The size of an exciton, a bound electron–hole pair, in a quantum well is a compromise between Coulomb attraction and the kinetic energy of confining the relative motion. In a simple variational description, both carriers occupy the lowest state of a well with impenetrable walls, and the pair amplitude falls off in the plane as $e^{-\rho/\lambda}$, where $\rho$ is the in-plane separation. The length $\lambda$ is then also the mean in-plane separation. The example compares three fixed values of $\lambda$ for an electron of 0.04 and a hole of 0.1 free-electron masses, in a material of dielectric constant 13.9.

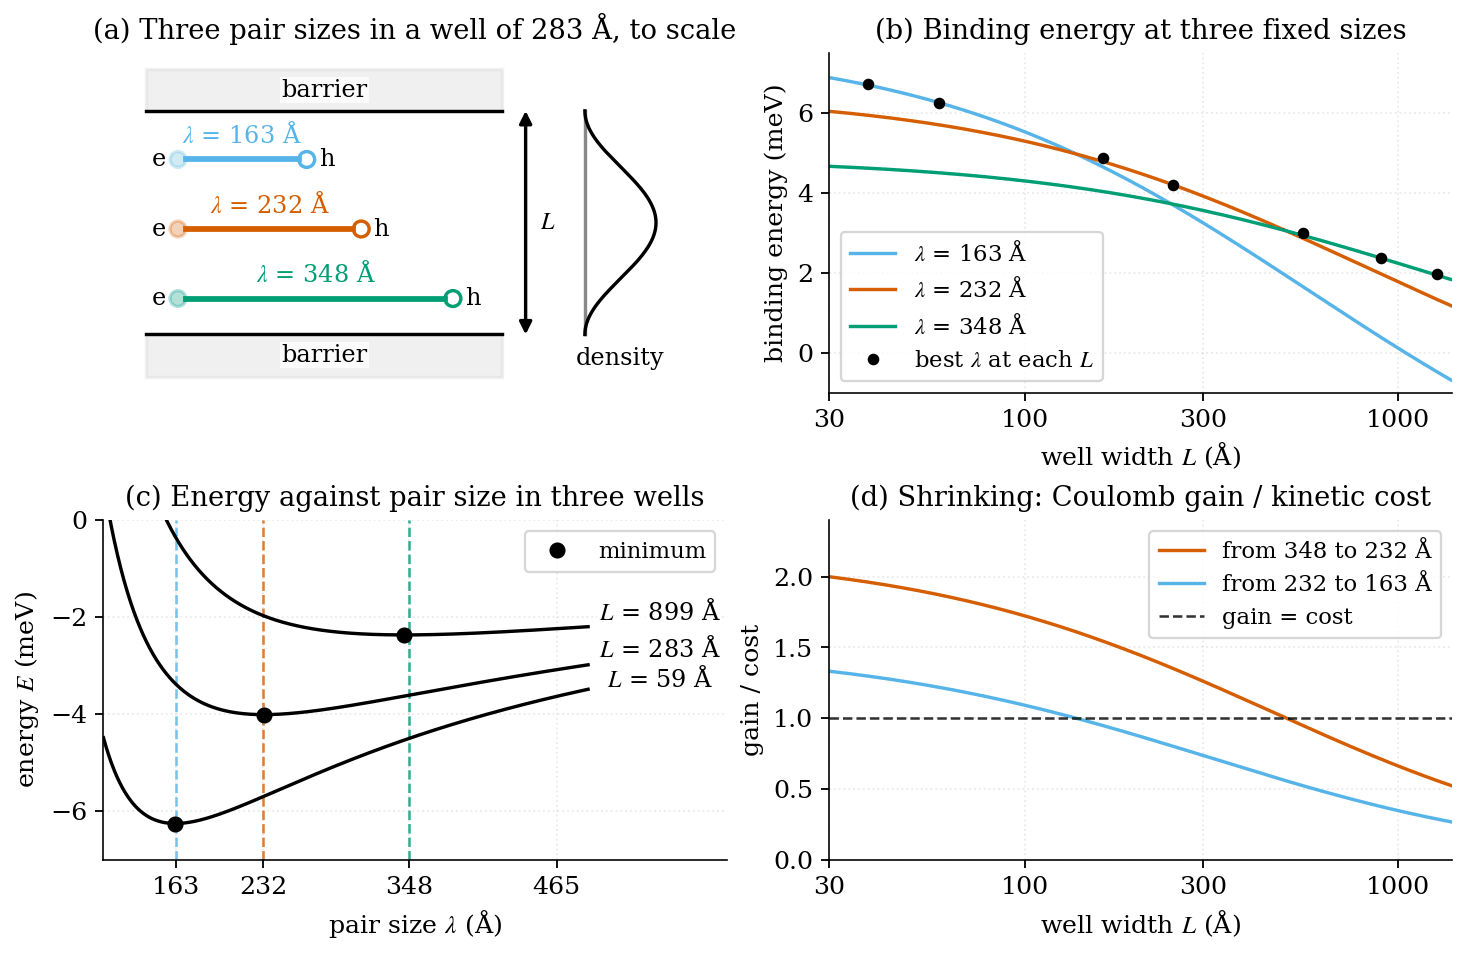

**Ranges of preference.** In panel (b) the highest curve marks the most strongly bound of the three sizes. The compact pair (blue) leads in narrow wells, up to a width $L$ of about 140 Å. The intermediate pair (orange) then takes over, and the extended pair (teal) leads in the widest wells. The crossing of blue and teal marks no change of preference, because orange lies above both there.

**Origin of the exchange.** The kinetic energy scales as $1/\lambda^2$ and does not depend on $L$. It is 1.10, 2.48 and 5.02 meV for the three sizes, from largest to smallest. The first contraction therefore costs 1.38 meV and the second 2.54 meV, in every well. What varies is the return. In a wide well the carriers are often far apart across the layer, and drawing them together in the plane shortens their full distance less effectively.

Panel (d) divides this Coulomb gain by the fixed cost. At its left edge the orange curve stands at 2.0, so contraction from 348 to 232 Å gains about 2.8 meV and leaves a net 1.4 meV, which is the separation of the orange and teal curves at the left edge of (b). Where the orange ratio meets the dashed line, the net gain vanishes; the same width marks the handover from orange to teal in (b).

**Cost of an unsuitable size.** The middle curve of panel (c) has its minimum at the orange line. Following it to the blue and teal lines shows that contraction to 163 Å sacrifices more binding than expansion to 348 Å. In very wide wells the compact choice even gives a negative binding energy in (b). This signals a poor trial size, not an unbound exciton, since a larger $\lambda$ still binds.

**Validity.** The black points in (b), optimised over $\lambda$, end slightly below the bulk binding energy of 2.01 meV. That is a failure of the trial function, which lets the carriers correlate their positions in the plane but not across the well. At the narrow end, the continued rise depends on the impenetrable walls; with finite barriers the carriers would leak out and the binding would eventually fall again.

Cost: a run of the calculation behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
